Appendix. Gradient of the spin-flip Tamm–Dancoff energy with collinear and noncollinear kernels

A.1 Premises and notation

The electrons obey a nonrelativistic, spin-free Hamiltonian with clamped nuclei. Atomic units are used until Section A.7. Real basis functions χ_μ, which may move with the nuclei, define the overlap matrix S, the one-electron matrix h and the integrals

(μν|λκ) = ∬ χ_μ(r)χ_ν(r) |r − r′|⁻¹ χ_λ(r′)χ_κ(r′) dr dr′.

These quantities and the nuclear repulsion V_nn are smooth functions of a nuclear coordinate x. There are three further premises.

(P1) The reference is a self-consistent unrestricted Kohn–Sham determinant with real orbitals φ^σ_p = Σ_μ C^σ_μp χ_μ (σ = α, β), more α than β electrons, and positive spin densities ρ_α and ρ_β.

(P2) The functional is adiabatic. It consists of a fraction c_x of Fock exchange and a local term ∫e(ρ_α, ρ_β) dr that holds the remaining exchange and correlation. The function e is symmetric in its arguments and has four continuous derivatives. Spatial integrals converge and may be differentiated under the integral sign.

(P3) The spin-flip root under study is nondegenerate, and the Hessian of the reference energy with respect to real occupied–virtual rotations is nonsingular.

Indices i, j denote occupied, a, b virtual and p, q arbitrary orbitals. The first, second and third derivatives of e with respect to the spin densities are v_σ, f_στ and g_στυ. For matrices M, M′ and a function y(r), define

⟨M, M′⟩ = Σ_μν M_μν M′_μν,
J[M]_μν = Σ_λκ (μν|λκ) M_λκ,
K[M]_μν = Σ_λκ (μλ|νκ) M_λκ,
V[y]_μν = ∫χ_μ y χ_ν dr.

With P^σ_μν = Σ_i C^σ_μi C^σ_νi, P = P^α + P^β and ρ_σ = Σ_μν P^σ_μν χ_μχ_ν, the reference energy and its derivative with respect to P^σ, the Fock matrix, are

E₀ = ⟨P, h⟩ + ½⟨P, J[P]⟩ − ½c_x Σ_σ ⟨P^σ, K[P^σ]⟩ + ∫e dr + V_nn,  (A1)

F^σ = h + J[P] − c_x K[P^σ] + V[v_σ].  (A2)

Greek and Latin subscripts distinguish the two representations of a matrix. Operator matrices (F, and H and Y below) transform as F^σ_pq = Σ_μν C^σ_μp F^σ_μν C^σ_νq. Density-like matrices (T, Q, D and W below) transform as T^σ_μν = Σ_pq C^σ_μp T^σ_pq C^σ_νq. The reference satisfies

F^σ_ai = 0,  (C^σ)ᵀ S C^σ = 1.  (A3)

The occupied and virtual blocks of F^σ need not be diagonal.

A.2 The spin-flip matrix

The one-particle density matrix γ obeys i ∂γ/∂t = [F, γ], where the prefactor i is the imaginary unit. Give its βα spin block the small part

δγ^βα(r, r′) = Σ_jb X_jb φ^β_b(r) φ^α_j(r′) exp(−iωt),

with the Hermitian conjugate in the αβ block. The amplitude X_jb moves an electron from an occupied α orbital to a virtual β orbital and lowers the spin projection by one. The Tamm–Dancoff approximation (TDA) omits the elements of the same block and frequency that connect occupied β with virtual α orbitals. The element ai of the linearized equation of motion, with the time factor removed, is then

ωX_ia = Σ_b F^β_ab X_ib − Σ_j F^α_ij X_ja + δF^βα_ai.  (A4)

The Coulomb potential is diagonal in spin and adds nothing to δF^βα. Fock exchange has the kernel −c_x δγ^βα(r, r′)/|r − r′| and adds −c_x Σ_jb (ij|ab) X_jb. The contribution of the local term depends on how e is extended to a local 2 × 2 spin density matrix ρ whose off-diagonal element is the flip density

ρ_βα = ξ(r) = Σ_jb X_jb φ^α_j(r) φ^β_b(r).

In the collinear extension, e is evaluated on the diagonal elements of ρ. Its potential has no βα element, and the contribution is zero.

In the noncollinear extension, e is evaluated on the eigenvalues (n ± |m|)/2 of ρ. Here n = ρ_αα + ρ_ββ, and the vector m has the components m₃ = ρ_αα − ρ_ββ and m₁ + im₂ = 2ρ_βα. Regard e as a function of n = ρ_α + ρ_β and s = ρ_α − ρ_β, with partial derivatives e_n, e_s and so on. Then v_α = e_n + e_s and v_β = e_n − e_s, and the extended energy density is e(n, |m|).

Differentiation with respect to ρ gives a potential matrix equal to e_n times the unit matrix plus e_s/|m| times the scalar product of m with the Pauli matrices. Its βα element is

(e_s/|m|)(m₁ + im₂) = (2e_s/|m|) ξ.

To first order in ξ the prefactor takes its reference value, where |m| = |s|. By (P2), e is even in s, so e_s/s is even and the absolute value can be dropped. The potential is therefore wξ, with the kernel

w = 2e_s/s = (v_α − v_β)/(ρ_α − ρ_β).  (A5)

Let η = 0 denote the collinear and η = 1 the noncollinear case. Equation (A4) becomes the real symmetric eigenvalue problem AX = ωX, with

A_ia,jb = F^β_ab δ_ij − F^α_ij δ_ab − c_x (ij|ab) + η ∫w φ^α_i φ^β_a φ^α_j φ^β_b dr.  (A6)

We take X real with Σ_ia X_ia² = 1. The energy of the state is E = E₀ + ω, and ω is negative for a state below the reference.

A.3 Density derivatives of the noncollinear kernel

The kernel depends on the reference densities, so the gradient requires w_σ = ∂w/∂ρ_σ. For s ≠ 0 the quotient rule gives

w_α = (f_αα − f_αβ − w)/s,  w_β = (f_αβ − f_ββ + w)/s.  (A7)

At s = 0 the expressions (A5) and (A7) take the form 0/0. To resolve it, note that evenness gives e_s(n, 0) = 0, so that e_s(n, s) is the integral of e_ss from 0 to s. Scaling the integration variable by s cancels the denominator of (A5):

w = 2 ∫₀¹ e_ss(n, ζs) dζ.  (A8)

The path of integration stays within positive spin densities, where (P2) applies. Since ∂/∂ρ_α = ∂/∂n + ∂/∂s and ∂/∂ρ_β = ∂/∂n − ∂/∂s,

w_σ = 2 ∫₀¹ [e_nss(n, ζs) ± ζ e_sss(n, ζs)] dζ,  (A9)

with the upper sign for α. The integrands are continuous, so w is continuously differentiable through s = 0.

The derivative e_sss is odd in s and equals ζs e_ssss(n, 0) to leading order. The second term of (A9) is thus ±(2/3)s e_ssss(n, 0) to leading order and vanishes with s. The remaining limits are w → 2e_ss and w_σ → 2e_nss. To express them through f and g, use ∂/∂n = ½(∂/∂ρ_α + ∂/∂ρ_β) and ∂/∂s = ½(∂/∂ρ_α − ∂/∂ρ_β):

2e_ss = ½(f_αα − 2f_αβ + f_ββ),
2e_nss = ¼(g_ααα − g_ααβ − g_αββ + g_βββ).

At s = 0 the derivatives are unchanged when α and β are interchanged. Hence

w → f_αα − f_αβ,  w_α and w_β → ½(g_ααα − g_ααβ)  as s → 0.  (A10)

The singularity at vanishing spin density and positive n is removable, and the limit of w_σ is a third derivative of e.

For a local term of the Dirac exchange form, e = −Λ(ρ_α^(4/3) + ρ_β^(4/3)) with constant Λ, the cancellation is algebraic. The numerator of (A5) is −(4Λ/3)(ρ_α^(1/3) − ρ_β^(1/3)), and factoring the denominator as a difference of cubes leaves

w = −(4Λ/3)/[ρ_α^(2/3) + (ρ_αρ_β)^(1/3) + ρ_β^(2/3)].  (A11)

The plot below shows the kernel (A11) and its derivatives w_α and w_β against the spin polarization s/n at fixed n, scaled so that the curves depend on neither n nor Λ. All three pass smoothly through s = 0, where (A5) and (A7) take the form 0/0. There n^(2/3)w/Λ = −0.706, and the two derivatives, which are mirror images of each other, cross at the limit (A10), n^(5/3)w_σ/Λ = 0.470.

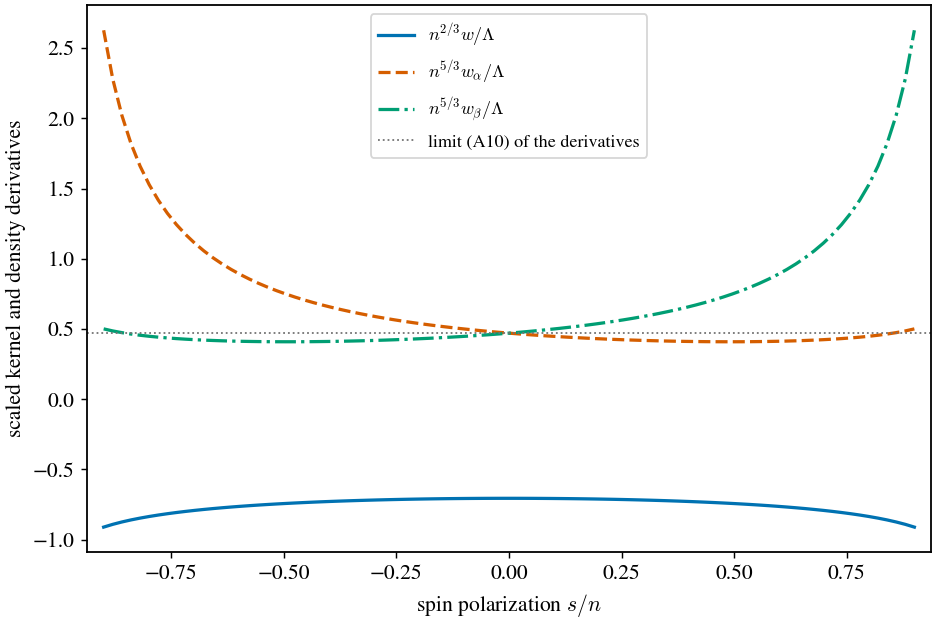

A.4 The Lagrangian

Define the unrelaxed difference densities by their nonzero blocks,

T^α_ij = −Σ_a X_ia X_ja,  T^β_ab = Σ_i X_ia X_ib,

and introduce the transition matrix and its potential,

R_μν = Σ_ia C^α_μi X_ia C^β_νa,  G = −c_x K[R] + η V[wξ].  (A12)

Here ξ = Σ_μν R_μν χ_μχ_ν. Neither R nor G need be symmetric. In the orbital representation the first index of G is α and the second is β: G_pq = Σ_μν C^α_μp G_μν C^β_νq. The eigenvalue equation and its contraction with X then read

Σ_b X_ib F^β_ba − Σ_j F^α_ij X_ja + G_ia = ωX_ia,  (A13)

ω = Σ_σ ⟨T^σ, F^σ⟩ + ⟨R, G⟩.  (A14)

By (P3) and the implicit function theorem, the orbitals can be chosen as differentiable functions of x. The simple eigenvalue ω and its eigenvector are then differentiable too. The energy is stationary with respect to normalized X, but ω need not be stationary with respect to the orbitals, which are fixed by (A3).

We therefore attach multipliers Z^σ_ai to the first condition of (A3) and symmetric multipliers W^σ_pq to the second. Let Q^σ have the nonzero elements Q^σ_ai = Q^σ_ia = ½Z^σ_ai, so that Σ_ai Z^σ_ai F^σ_ai = ⟨Q^σ, F^σ⟩. This term combines with the first term of (A14) through the relaxed difference density D^σ = T^σ + Q^σ. The Lagrangian is

L = E₀ + Σ_σ ⟨D^σ, F^σ⟩ + ⟨R, G⟩ − ω(Σ_ia X_ia² − 1) − Σ_σ Σ_pq W^σ_pq [(C^σ)ᵀ S C^σ − 1]_pq,  (A15)

in which ω is the multiplier of the normalization.

Where the constraints hold, L = E for any values of the multipliers. Stationarity with respect to X reproduces (A13). If Z and W are chosen to make L stationary with respect to the orbital coefficients as well, every implicit dependence on x drops out of the chain rule. Then dE/dx equals ∂L/∂x at fixed coefficients, amplitudes and multipliers.

A.5 Stationarity with respect to the orbitals

A general variation of the coefficients is δC^σ_μp = Σ_q C^σ_μq Θ^σ_qp, with an arbitrary real matrix Θ^σ. Let N^σ_p be 1 for an occupied and 0 for a virtual orbital. For any symmetric operator matrix M,

⟨M, δP^σ⟩ = 2 Σ_qp Θ^σ_qp M_qp N^σ_p.  (A16)

The variation of L has six parts. Each is stated below as the coefficient of 2Θ^σ_qp.

1. The reference energy changes by Σ_σ ⟨F^σ, δP^σ⟩. By (A16) it contributes F^σ_qp N^σ_p.

2. The matrix D^σ_μν changes through its two coefficient factors while D^σ_pq stays fixed. The two factors give equal terms, and the contribution is (F^σD^σ)_qp, with the product taken over orbital indices.

3. The Fock matrices change with the densities. For a pair M of symmetric matrices M^α, M^β, with spatial densities y_τ = Σ_μν M^τ_μν χ_μχ_ν, define

H^σ[M] = J[M^α + M^β] − c_x K[M^σ] + Σ_τ V[f_στ y_τ].  (A17)

Equation (A2) gives δF^σ = H^σ[δP]. The permutational symmetry of the integrals and f_στ = f_τσ imply Σ_σ ⟨D^σ, H^σ[δP]⟩ = Σ_σ ⟨H^σ[D], δP^σ⟩. The contribution is H^σ[D]_qp N^σ_p.

4. The kernel changes with the densities, and this changes ⟨R, G⟩ by η Σ_σ ∫ξ² w_σ δρ_σ dr. This equals Σ_σ ⟨Y^σ, δP^σ⟩ with

Y^σ = η V[w_σ ξ²].  (A18)

The contribution is Y^σ_qp N^σ_p.

5. At fixed w, the expression ⟨R, G⟩ is a symmetric quadratic form in R and changes by 2⟨δR, G⟩. Varying the α and the β factor of R in turn gives the contribution B^σ_qp, where

B^α_qi = Σ_a G_qa X_ia,  B^β_qa = Σ_i G_iq X_ia.  (A19)

The columns of B^α with a virtual index and those of B^β with an occupied index are zero.

6. The product (C^σ)ᵀ S C^σ changes by Θ^σ + (Θ^σ)ᵀ, so the last term of (A15) contributes −W^σ_qp.

Setting the sum of the six parts to zero gives

W^σ_qp = (F^σ + H^σ[D] + Y^σ)_qp N^σ_p + (F^σD^σ)_qp + B^σ_qp.  (A20)

This is a solution if its right side is symmetric in q and p, which we examine block by block.

In the occupied α block, F, H and Y are symmetric. Because F^α_ia = 0, the remaining terms are Σ_a (G_ia − Σ_j′ F^α_ij′ X_j′a) X_ja. By (A13) they equal

ω Σ_a X_ia X_ja − Σ_ab X_ib F^β_ba X_ja,

which is symmetric in i and j. In the virtual β block the same substitution gives

W^β_ab = ω Σ_i X_ia X_ib + Σ_ij X_ja F^α_ji X_ib,

which is symmetric in a and b. The occupied β block is (F^β + H^β[D] + Y^β)_ij, and the virtual α block is zero. These four blocks impose no condition.

The mixed blocks, for either spin, are

W_ai = H[D]_ai + Y_ai + ½ Σ_b F_ab Z_bi + B_ai,
W_ia = ½ Σ_j F_ij Z_aj + B_ia.

Equating them and splitting H[D] = H[T] + H[Q] yields the Z-vector equation:

Σ_b F^σ_ab Z^σ_bi − Σ_j Z^σ_aj F^σ_ji + 2H^σ[Q]_ai = −2(H^σ[T]_ai + Y^σ_ai + B^σ_ai − B^σ_ia).  (A21)

The left side is the first-order change of F^σ_ai under the rotation Θ_ai = −Θ_ia = Z_ai, for which δP = 2Q. Since 2F^σ_ai is the derivative of E₀ with respect to that rotation, the operator on the left is half the orbital Hessian. By (P3), (A21) has a unique solution. The operator does not depend on η, and the equation contains no derivative with respect to x, so one solution serves all nuclear coordinates. Equation (A20) then supplies W.

A.6 The gradient

A superscript x denotes differentiation at fixed orbital coefficients, amplitudes and multipliers. Let D = D^α + D^β, W = W^α + W^β (both summed in the basis-function representation) and d_σ = Σ_μν D^σ_μν χ_μχ_ν. The functions ρ_σ^x, d_σ^x and ξ^x are the contractions of P^σ, D^σ and R with ∂(χ_μχ_ν)/∂x.

Collecting the coefficient of (μν|λκ) in the first three terms of (A15) gives

Γ_μνλκ = (½P_μν + D_μν)P_λκ − c_x Σ_σ (½P^σ_μλ + D^σ_μλ)P^σ_νκ − c_x R_μλ R_νκ.  (A22)

The local part of L is ∫(e + Σ_σ v_σ d_σ + ηwξ²) dr. Differentiating it by the product and chain rules, and adding the terms in h, S, V_nn and the repulsion integrals, gives the result:

dE/dx = V_nn^x + ⟨P + D, h^x⟩ − ⟨W, S^x⟩ + Σ_μνλκ Γ_μνλκ (μν|λκ)^x
  + ∫[Σ_σ v_σ (ρ_σ^x + d_σ^x) + Σ_στ f_στ d_σ ρ_τ^x] dr
  + η ∫[2wξ ξ^x + ξ² Σ_σ w_σ ρ_σ^x] dr.  (A23)

It holds under (P1)–(P3) for the TDA energy defined by (A6).

In the collinear case, Y and the last line of (A23) vanish, and G reduces to −c_x K[R]. The local term enters A through the potentials v_σ in the Fock matrices, and one differentiation turns these into f_στ. No third derivative g appears in the gradient.

In the noncollinear case, w enters G and the term in ξ^x. Its density derivatives w_σ enter the last line of (A23) directly, and they enter Z and W through Y. Where s ≠ 0 they follow from v and f by (A7). Where s = 0 they take the finite value (A10), which contains g.

A.7 Illustration: a four-site model of square cyclobutadiene

Take four π electrons on a ring of sites 1 to 4, with one orthonormal basis function per site. Spatial integrals become sums over sites, with χ_μ equal to 1 on site μ and 0 elsewhere. The nonzero repulsion integrals are (μμ|μμ) = U. This replacement preserves the linearity of integration and the permutational symmetry of the integrals, on which Sections A.2–A.6 rest.

The nonzero elements of h are −t₀ between neighbours, except that h₁₂ = −t₀ exp(−x/ℓ), where x is the elongation of bond 1–2. The assumed parameters are t₀ = 2.5 eV, U = 5 eV, ℓ = 0.4 Å and c_x = 0.5. The local term is assumed to have the Dirac form with Λ = (1 − c_x)U/2, which cancels the self-repulsion of one electron confined to one site. The σ skeleton and V_nn are omitted, so all results are π-electron quantities of this model.

The reference has three α electrons and one β electron, which gives nine flips. Since x enters the model through h₁₂ alone, (A23) reduces to

dE/dx = (2t₀/ℓ) exp(−x/ℓ) (P + T + Q)₁₂,  (A24)

where T and Q are summed over spin.

At the square, x = 0, the eigenvectors of h are

φ_0 = (1, 1, 1, 1)/2, with energy −2t₀,
φ_A = (1, 0, −1, 0)/√2 and φ_B = (0, 1, 0, −1)/√2, with energy 0,
φ_π = (1, −1, 1, −1)/2, with energy 2t₀.

The α electrons occupy φ_0, φ_A and φ_B, and the β electron occupies φ_0. Every site has ρ_α = 3/4 and ρ_β = 1/4. Each Fock matrix therefore differs from h by a constant, and these orbitals are self-consistent. Equation (A11) gives w = −0.929 eV. By (A2) and (A5), the β levels lie above the α levels by

Δ = c_xU/2 + v_β − v_α = (c_xU − w)/2.

The last two terms of (A6) couple two flips by −u times the scalar product of their flip densities, where u = c_xU − ηw.

The combination (A→A + B→B)/√2 is the spin-lowered component of the reference triplet. Its flip density is (1, 1, 1, 1)/(2√2). The open-shell singlet (A→A − B→B)/√2 has the flip density (1, −1, 1, −1)/(2√2), and the flip 0→π has (1, −1, 1, −1)/4. The densities of the other six flips are zero or proportional to φ_A or φ_B, and are thus orthogonal to both patterns.

The triplet component is consequently an eigenvector, with

ω_T = Δ − u/2 = −(1 − η)w/2.

It is degenerate with the reference for the noncollinear kernel and lies 0.464 eV above it for the collinear one.

The singlet and the flip 0→π form a 2 × 2 block with diagonal elements Δ − u/2 and Δ + 4t₀ − u/4 and off-diagonal element −u/(2√2). Its lower root, and the weight cos²ϑ of the open-shell singlet in that root, are

ω_S = Δ + 2t₀ − 3u/8 − Ω,  cos²ϑ = ½[1 + (2t₀ + u/8)/Ω],

where Ω = [(2t₀ + u/8)² + u²/8]^(1/2). This singlet-like root is the lowest of the nine, with ω_S = 0.391 eV (collinear) and −0.134 eV (noncollinear).

Its amplitude changes sign when the ring is rotated by one site. The right side of (A21) is quadratic in X and is invariant under that rotation. The occupied and virtual orbitals of each spin belong to different eigenvalues of the rotation, so the right side vanishes and Z = 0. With P₁₂ = 1/2 and T₁₂ = −½ sin²ϑ, (A24) becomes

dE/dx = (t₀/ℓ) cos²ϑ.

This is 6.208 eV/Å (collinear) and 6.175 eV/Å (noncollinear), and by symmetry it is the same for all four bonds.

Now stretch bond 1–2 of the square by x = 0.05 Å. The mirror that exchanges site 1 with 2 and site 3 with 4 remains a symmetry. The α electrons fill both even orbitals and the lower odd one, and the β electron fills the lower even one. One occupied–virtual rotation per spin preserves the mirror symmetry, so (A21) is a 2 × 2 system.

The self-consistent spin density is 0.545 on sites 1 and 2 and 0.455 on sites 3 and 4, so (A7) applies at every site. The lowest root is nondegenerate, with ω = 0.329 eV (collinear) and −0.183 eV (noncollinear). Because (A21) is linear, the term in Q can be split into the part driven by Y and the rest. The contributions to (A24), in eV/Å, are:

Contribution | collinear | noncollinear
Reference, P | 5.0167 | 5.0167
Unrelaxed difference density, T | -2.3536 | -1.8031
Relaxation driven by H[T] and B | 0.1159 | 0.0741
Relaxation driven by Y | 0 | -0.0303
Analytic gradient | 2.7790 | 3.2574
Central difference of E | 2.7790 | 3.2574

The last row uses displacements of ±0.0001 Å, with the reference converged and (A6) diagonalized anew at each geometry. For both kernels the unrelaxed difference density lowers the order of the stretched bond, and the gradient is smaller than at the square. The analytic gradient reproduces the central difference in both cases. In the noncollinear case this agreement requires the density derivative of the kernel: omitting Y from (A21) would shift the result by 0.030 eV/Å in magnitude.